\section*{Appendix: Onset of buoyant exchange in a slender upward-facing pillar cavity}

\subsection*{A.1 Premises}

Copper is deposited on the floor of a vertical cylindrical opening of radius $a$ and depth $L$ in an insulating mask. In cylindrical coordinates $(r,\varphi,z)$ the axis $z$ points upward, the cathode lies at $z=0$, the mouth lies at $z=L$, and the acceleration of gravity is $-g\,\mathbf e_z$. We derive the current density above which the electrolyte in the opening cannot stay at rest. The results hold under the following premises.

\begin{enumerate}
\item The electrolyte is an isothermal solution of one fully dissociated salt, CuSO$_4$, without supporting electrolyte. It is electroneutral, so both ions have the same concentration $c$. Their fluxes obey the Nernst--Planck law with constant diffusivities $D_+$ and $D_-$.
\item The liquid is Newtonian and incompressible, with constant kinematic viscosity $\nu$. Its density is $\rho=\rho_0[1+B(c-c_b)]$, where $c_b$ is the bath concentration and $B>0$ is the relative density increase per unit concentration. The Boussinesq approximation is made: the density variation is kept in the weight and dropped elsewhere.
\item The side wall allows no slip and passes neither ion.
\item The cathode is a fixed plane without slip. It blocks sulfate and consumes Cu$^{2+}$ at a prescribed uniform current density of magnitude $i$, all of which deposits metal.
\item The mouth is modelled as a plane on which $c=c_b$ and on which the vertical velocity and the shear stress vanish.
\end{enumerate}

\subsection*{A.2 Salt transport and the state of rest}

Let $\mathbf u$ be the velocity, $w$ its vertical component, and $\Phi$ the electric potential in units of the thermal voltage. The ionic fluxes are
\begin{equation}
\mathbf N_\pm=-D_\pm\left(\nabla c\pm 2c\,\nabla\Phi\right)+c\,\mathbf u ,
\label{eq:flux}
\end{equation}
and each obeys $\partial_t c+\nabla\cdot\mathbf N_\pm=0$. Multiplying the cation balance by $D_-$ and the anion balance by $D_+$ and adding them cancels the migration terms. With $\nabla\cdot\mathbf u=0$ this leaves
\begin{equation}
\partial_t c+\mathbf u\cdot\nabla c=D\nabla^2c,
\qquad D=\frac{2D_+D_-}{D_++D_-}.
\label{eq:salt}
\end{equation}
On the side wall both normal fluxes vanish, which by Eq.~\eqref{eq:flux} requires $\partial_rc=0$. On the cathode the vanishing anion flux gives $2c\,\partial_z\Phi=\partial_zc$, so the vertical cation flux is $-2D_+\partial_zc$. This must equal $-i/(2F)$, where $F$ is the Faraday constant. The gradient at the cathode is therefore
\begin{equation}
G=\frac{i}{4FD_+}.
\label{eq:G}
\end{equation}
The steady solution with $\mathbf u=0$ is
\begin{equation}
c_0(z)=c_b-G\,(L-z),
\label{eq:rest}
\end{equation}
and its weight is balanced by a hydrostatic pressure. Since $B$ and $G$ are positive, denser liquid lies above lighter liquid. The concentration at the cathode is positive as long as $i$ is below the limiting current density of the state of rest,
\begin{equation}
i_{\mathrm{lim}}=\frac{4FD_+c_b}{L}.
\label{eq:ilim}
\end{equation}

\subsection*{A.3 Disturbances and the criterion for onset}

Write $c=c_0-Ga\,\theta$, so that positive $\theta$ marks liquid that is more depleted, and lighter, than in the state of rest. From here on coordinates are measured in units of $a$, time in $a^2/D$, velocity in $D/a$, and the departure $p$ from hydrostatic pressure in $\rho_0\nu D/a^2$. The cavity becomes $r<1$, $0<z<\ell$, with $\ell=L/a$. The buoyant force per unit mass is $gBGa\,\theta\,\mathbf e_z$. Dividing the Navier--Stokes equation by $\nu D/a^3$ and Eq.~\eqref{eq:salt} by $-GD/a$ gives
\begin{equation}
\begin{aligned}
\mathrm{Sc}^{-1}\left(\partial_t\mathbf u+\mathbf u\cdot\nabla\mathbf u\right)
&=-\nabla p+\nabla^2\mathbf u+\mathrm{Ra}\,\theta\,\mathbf e_z,\\
\partial_t\theta+\mathbf u\cdot\nabla\theta&=\nabla^2\theta+w,
\end{aligned}
\label{eq:dist}
\end{equation}
with the Rayleigh and Schmidt numbers
\begin{equation}
\mathrm{Ra}=\frac{gBGa^4}{\nu D},\qquad \mathrm{Sc}=\frac{\nu}{D}.
\label{eq:Ra}
\end{equation}
On the wall and the cathode, $\mathbf u$ and the normal derivative of $\theta$ vanish. At the mouth, $w$, $\theta$ and the vertical derivative of the horizontal velocity vanish.

Define the integrals over the cavity
\begin{equation}
\mathcal U=\int|\nabla\mathbf u|^2\,dV,\qquad
\mathcal H=\int|\nabla\theta|^2\,dV,\qquad
\mathcal S=\int w\theta\,dV,
\label{eq:UHS}
\end{equation}
where $|\nabla\mathbf u|^2$ is the sum of the squares of all Cartesian derivatives of the velocity components. Multiply the first of Eqs.~\eqref{eq:dist} by $\mathbf u$ and the second by $\mathrm{Ra}\,\theta$, add, and integrate. The advection and pressure terms drop out because no liquid crosses the boundary. The surface terms from integrating the Laplacians by parts vanish by the boundary conditions. Hence
\begin{equation}
\frac{dE}{dt}=2\,\mathrm{Ra}\,\mathcal S-\mathcal U-\mathrm{Ra}\,\mathcal H,
\qquad
E=\frac12\int\left(\frac{|\mathbf u|^2}{\mathrm{Sc}}+\mathrm{Ra}\,\theta^2\right)dV .
\label{eq:energy}
\end{equation}
Now let
\begin{equation}
\mathrm{Ra}_L=\min\frac{\mathcal U\,\mathcal H}{\mathcal S^2}.
\label{eq:RaL}
\end{equation}
The minimum is taken over pairs $(\mathbf u,\theta)$ with $\nabla\cdot\mathbf u=0$, with $\mathbf u=0$ on the wall and the cathode, and with $w=\theta=0$ at the mouth. The remaining boundary conditions are the natural ones of this variational problem.

By definition $|\mathcal S|\le(\mathcal U\mathcal H/\mathrm{Ra}_L)^{1/2}$, and the inequality of the arithmetic and geometric means gives $2(\mathrm{Ra}\,\mathcal U\mathcal H)^{1/2}\le\mathcal U+\mathrm{Ra}\,\mathcal H$. Therefore
\begin{equation}
\frac{dE}{dt}\le-\left(1-\sqrt{\mathrm{Ra}/\mathrm{Ra}_L}\right)\left(\mathcal U+\mathrm{Ra}\,\mathcal H\right).
\label{eq:decay}
\end{equation}
Because $\mathbf u$ vanishes on the wall and $\theta$ at the mouth, Poincar\'e's inequality bounds the last factor from below by a positive multiple of $E$. For $\mathrm{Ra}<\mathrm{Ra}_L$, disturbances of any amplitude thus decay.

For $\mathrm{Ra}>\mathrm{Ra}_L$, take the minimising pair and scale $\theta$ so that $\mathrm{Ra}\,\mathcal H=\mathcal U$ and $\mathcal S>0$. The right side of Eq.~\eqref{eq:energy} is then $2\,\mathcal U(\sqrt{\mathrm{Ra}/\mathrm{Ra}_L}-1)>0$. The linearised Eqs.~\eqref{eq:dist} are self-adjoint in the scalar product belonging to $E$, since the two coupling terms carry the same weight $\mathrm{Ra}$. Their growth rates are therefore real, and by Rayleigh's principle the largest is the maximum of $(dE/dt)/(2E)$, which has just been shown to be positive. Convection thus starts at $\mathrm{Ra}=\mathrm{Ra}_L$, without oscillation, and this threshold does not depend on $\mathrm{Sc}$.

\subsection*{A.4 The problem on a cross-section}

Let $\langle\cdot\rangle$ denote the integral over the unit disc and $\nabla_\perp$ the horizontal gradient. The floor is closed and the liquid incompressible, so $\langle w\rangle=0$ at every height. We therefore consider
\begin{equation}
\mathrm{Ra}_\infty=\min
\frac{\langle|\nabla_\perp W|^2\rangle\,\langle|\nabla_\perp\Theta|^2\rangle}{\langle W\Theta\rangle^2}
\label{eq:Rainf}
\end{equation}
over functions $W(r,\varphi)$ and $\Theta(r,\varphi)$ with $W=0$ at $r=1$ and $\langle W\rangle=0$. Section A.6 proves that this is the limit of $\mathrm{Ra}_L$ for a slender cavity.

The quotient is unchanged by rescaling $\Theta$, so we may set $\langle|\nabla_\perp\Theta|^2\rangle=\langle W\Theta\rangle$. Denote a stationary value of the quotient by $x^4$, with $x>0$. Variation of $W$ and of $\Theta$ then gives
\begin{equation}
\nabla_\perp^2W+x^4\Theta=P,\qquad
\nabla_\perp^2\Theta+W=0,\qquad
W=\partial_r\Theta=0\ \text{ at } r=1 .
\label{eq:EL}
\end{equation}
The constant $P$ is the Lagrange multiplier of the constraint $\langle W\rangle=0$. These are also Eqs.~\eqref{eq:dist} for a steady vertical flow independent of $z$, with $\mathrm{Ra}=x^4$ and axial pressure gradient $P$. Adding a constant to $\Theta$ leaves the quotient unchanged and removes $P$, so we put $P=0$. The constraint remains satisfied, because integrating the second equation over the disc with $\partial_r\Theta=0$ gives $\langle W\rangle=0$.

Eliminating $\Theta$ yields
\begin{equation}
\left(\nabla_\perp^2+x^2\right)\left(\nabla_\perp^2-x^2\right)W=0 .
\label{eq:biharm}
\end{equation}
The solutions of azimuthal order $m=0,1,2,\dots$ that are regular on the axis are built from the Bessel function $J_m$ and the modified Bessel function $I_m$. Up to a rotation about the axis, and with $\Theta=-\nabla_\perp^2W/x^4$, they are
\begin{equation}
\begin{aligned}
W&=\left[A\,J_m(xr)+C\,I_m(xr)\right]\cos m\varphi,\\
\Theta&=x^{-2}\left[A\,J_m(xr)-C\,I_m(xr)\right]\cos m\varphi .
\end{aligned}
\label{eq:general}
\end{equation}
The wall conditions read $AJ_m(x)+CI_m(x)=0$ and $AJ_m'(x)-CI_m'(x)=0$, where a prime denotes the derivative with respect to the argument. A nonzero solution requires $J_m'I_m+J_mI_m'=0$. This fails at a positive zero of $J_m$, where $J_m'\ne0$ and $I_m>0$. No root is therefore lost on dividing by $J_mI_m$:
\begin{equation}
\frac{J_m'(x)}{J_m(x)}+\frac{I_m'(x)}{I_m(x)}=0 .
\label{eq:char}
\end{equation}

\subsection*{A.5 The lowest mode}

Let $j_{m,n}$ be the $n$th positive zero of $J_m$. The product expansions are
\begin{equation}
J_m(x)=\frac{(x/2)^m}{m!}\prod_{n=1}^\infty\left(1-\frac{x^2}{j_{m,n}^2}\right),\qquad
I_m(x)=\frac{(x/2)^m}{m!}\prod_{n=1}^\infty\left(1+\frac{x^2}{j_{m,n}^2}\right).
\label{eq:products}
\end{equation}
When their logarithmic derivatives are added and multiplied by $x$, the prefactors contribute $2m$ and each zero contributes $-4x^4/(j_{m,n}^4-x^4)$. Equation~\eqref{eq:char} becomes
\begin{equation}
\sum_{n=1}^\infty\frac{x^4}{j_{m,n}^4-x^4}=\frac m2 .
\label{eq:sum}
\end{equation}
On $0<x<j_{m,1}$ the sum rises monotonically from zero to infinity. For each $m\ge1$ this interval therefore contains a single root $x_m$. The zeros $j_{m,n}$ increase with $m$, so at fixed $x<j_{1,1}$ the left side falls with $m$ while the right side rises. It follows that $x_m>x_1$ for $m\ge2$.

For $m=0$ there is no root below $j_{0,1}$, since the sum is positive there. Between $j_{0,1}$ and $j_{1,1}$ we have $J_0<0<J_1$, so both $J_0'/J_0=-J_1/J_0$ and $I_0'/I_0$ are positive and there is again no root. The first axisymmetric root thus satisfies $x_0>j_{1,1}>x_1$.

The minimum in Eq.~\eqref{eq:Rainf} consequently belongs to $m=1$. With $J_1'=J_0-J_1/x$ and $I_1'=I_0-I_1/x$, Eq.~\eqref{eq:char} takes the form
\begin{equation}
\frac{J_0(x)}{J_1(x)}+\frac{I_0(x)}{I_1(x)}=\frac2x ,
\label{eq:m1}
\end{equation}
and its first root gives
\begin{equation}
x_1=2.8712,\qquad \mathrm{Ra}_\infty=x_1^4=67.96.
\label{eq:threshold}
\end{equation}
The first roots for $m=2$ and $m=0$ give $x_2^4=328.9$ and $x_0^4=452.0$. The critical mode is
\begin{equation}
\begin{aligned}
W&=\left[\frac{J_1(x_1r)}{J_1(x_1)}-\frac{I_1(x_1r)}{I_1(x_1)}\right]\cos\varphi,\\
\Theta&=\frac1{x_1^2}\left[\frac{J_1(x_1r)}{J_1(x_1)}+\frac{I_1(x_1r)}{I_1(x_1)}\right]\cos\varphi .
\end{aligned}
\label{eq:mode}
\end{equation}
By Eq.~\eqref{eq:products}, $J_1/I_1$ is positive and decreasing below $j_{1,1}$, so both brackets are positive for $0<r<1$. Depleted liquid therefore rises in one half of the cross-section, and richer liquid sinks in the other.

\subsection*{A.6 Finite depth and the slender limit}

At each height, any pair admitted in Eq.~\eqref{eq:RaL} is also admitted in Eq.~\eqref{eq:Rainf}, so
\begin{equation}
|\langle w\theta\rangle|\le\mathrm{Ra}_\infty^{-1/2}\,
\langle|\nabla_\perp w|^2\rangle^{1/2}\langle|\nabla_\perp\theta|^2\rangle^{1/2}.
\label{eq:slice}
\end{equation}
Integrate over $z$, apply the Cauchy--Schwarz inequality, and use $|\nabla_\perp w|^2\le|\nabla\mathbf u|^2$ and $|\nabla_\perp\theta|^2\le|\nabla\theta|^2$. The result is $\mathcal S^2\le\mathcal U\mathcal H/\mathrm{Ra}_\infty$, that is, $\mathrm{Ra}_L\ge\mathrm{Ra}_\infty$. No dependence on $z$ can lower the threshold below Eq.~\eqref{eq:threshold}.

An upper bound follows from a trial pair in which the critical mode turns around at the ends. Let $\xi=r\cos\varphi$ be a horizontal Cartesian coordinate and define
\begin{equation}
\psi(r)=\frac1{x_1}\left[\frac{J_0(x_1)-J_0(x_1r)}{J_1(x_1)}+\frac{I_0(x_1)-I_0(x_1r)}{I_1(x_1)}\right],
\label{eq:psi}
\end{equation}
so that $\psi(1)=0$ and $\partial_\xi\psi=\psi'\cos\varphi=W$. With $f(z)=\sin^2(\pi z/\ell)$, take
\begin{equation}
\mathbf u=-\psi f'\,\mathbf e_\xi+Wf\,\mathbf e_z,\qquad \theta=\Theta f .
\label{eq:trial}
\end{equation}
This velocity is free of divergence and vanishes on the whole boundary, and $\theta$ vanishes at the mouth, so the pair is admissible. Its squared gradients are
\begin{equation}
\begin{aligned}
|\nabla\mathbf u|^2&=|\nabla_\perp W|^2f^2+\left(W^2+|\nabla_\perp\psi|^2\right)f'^2+\psi^2f''^2,\\
|\nabla\theta|^2&=|\nabla_\perp\Theta|^2f^2+\Theta^2f'^2 .
\end{aligned}
\label{eq:grads}
\end{equation}
Put $q=(\pi a/L)^2$. The averages of $f^2$, $f'^2$ and $f''^2$ over the depth are $3/8$, $q/2$ and $2q^2$. Also $\langle|\nabla_\perp\psi|^2\rangle=2\langle W^2\rangle$, because $\cos^2\varphi$ averages to $1/2$. Inserting these in Eq.~\eqref{eq:RaL} and combining with the lower bound gives
\begin{equation}
\mathrm{Ra}_\infty\le\mathrm{Ra}_L\le\mathrm{Ra}_\infty\left(1+b_1q+b_2q^2\right)\left(1+b_3q\right).
\label{eq:bounds}
\end{equation}
Quadrature of Eqs.~\eqref{eq:mode} and \eqref{eq:psi} supplies the coefficients:
\begin{equation}
\begin{aligned}
b_1&=\frac{4\langle W^2\rangle}{\langle|\nabla_\perp W|^2\rangle}=0.261,\\
b_2&=\frac{16\langle\psi^2\rangle}{3\langle|\nabla_\perp W|^2\rangle}=0.102,\\
b_3&=\frac{4\langle\Theta^2\rangle}{3\langle|\nabla_\perp\Theta|^2\rangle}=0.381.
\end{aligned}
\label{eq:coeffs}
\end{equation}
Thus $\mathrm{Ra}_L$ tends to $\mathrm{Ra}_\infty$ as $a/L\to0$, and the difference is at most of order $(a/L)^2$. By Eqs.~\eqref{eq:G} and \eqref{eq:Ra}, buoyant exchange in the slender limit starts at the gradient and current density
\begin{equation}
G_c=67.96\,\frac{\nu D}{gBa^4},\qquad i_c=4FD_+G_c .
\label{eq:result}
\end{equation}
Both vary as $a^{-4}$ and are independent of the depth. At finite depth they are multiplied by $\mathrm{Ra}_L/\mathrm{Ra}_\infty$. The state of rest reaches this threshold provided that the resulting current density is below $i_{\mathrm{lim}}$.

\subsection*{A.7 Numerical illustration}

Consider a through-mask post of radius $a=200\ \mu\mathrm m$, with $g=9.81\ \mathrm{m\,s^{-2}}$ and an assumed depth $L=2\ \mathrm{mm}$. The copper sulfate bath is represented by a model solution with the assumed parameters $D_+=700\ \mu\mathrm{m^2\,s^{-1}}$, $D_-=1000\ \mu\mathrm{m^2\,s^{-1}}$, $\nu=1\ \mathrm{mm^2\,s^{-1}}$, $B=150\ \mathrm{cm^3\,mol^{-1}}$ and $c_b=250\ \mathrm{mol\,m^{-3}}$. The values that follow belong to this model.

Equation~\eqref{eq:salt} gives $D=824\ \mu\mathrm{m^2\,s^{-1}}$, and Eq.~\eqref{eq:result} gives
\begin{equation}
G_c=23.8\ \mathrm{mol\,m^{-3}\,mm^{-1}},\qquad
i_c=0.642\ \mathrm{mA\,cm^{-2}} .
\label{eq:numbers}
\end{equation}
For the chosen depth $q=0.0987$, and Eq.~\eqref{eq:bounds} places $\mathrm{Ra}_L$ between $68.0$ and $72.4$. The ends therefore raise the threshold by at most about $6.5$ per cent. At onset the concentration at the cathode lies below that of the bath by between $47.5$ and $50.6\ \mathrm{mol\,m^{-3}}$, which is less than $c_b$. Buoyant exchange in the model cavity starts at a current density between $0.642$ and $0.684\ \mathrm{mA\,cm^{-2}}$, about one fifth of the limiting value $i_{\mathrm{lim}}=3.38\ \mathrm{mA\,cm^{-2}}$ of the liquid at rest.

The radius $a$ is varied in the figure, with the depth held at $L=2\ \mathrm{mm}$ and the bath unchanged, to show the two bounds that Eq.~\eqref{eq:bounds} places on the current density at onset. The lower bound $i_c$ falls as $a^{-4}$, and the upper bound merges with it as the cavity becomes slender. For radii below about $132\ \mu\mathrm m$ even the lower bound exceeds $i_{\mathrm{lim}}$, so the state of rest reaches its limiting current before buoyant exchange can start.

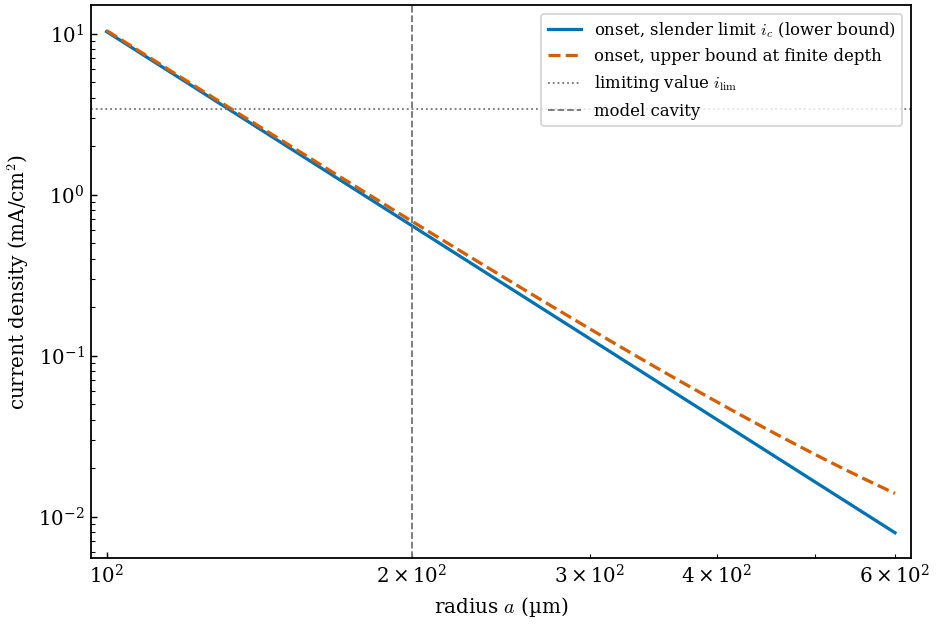

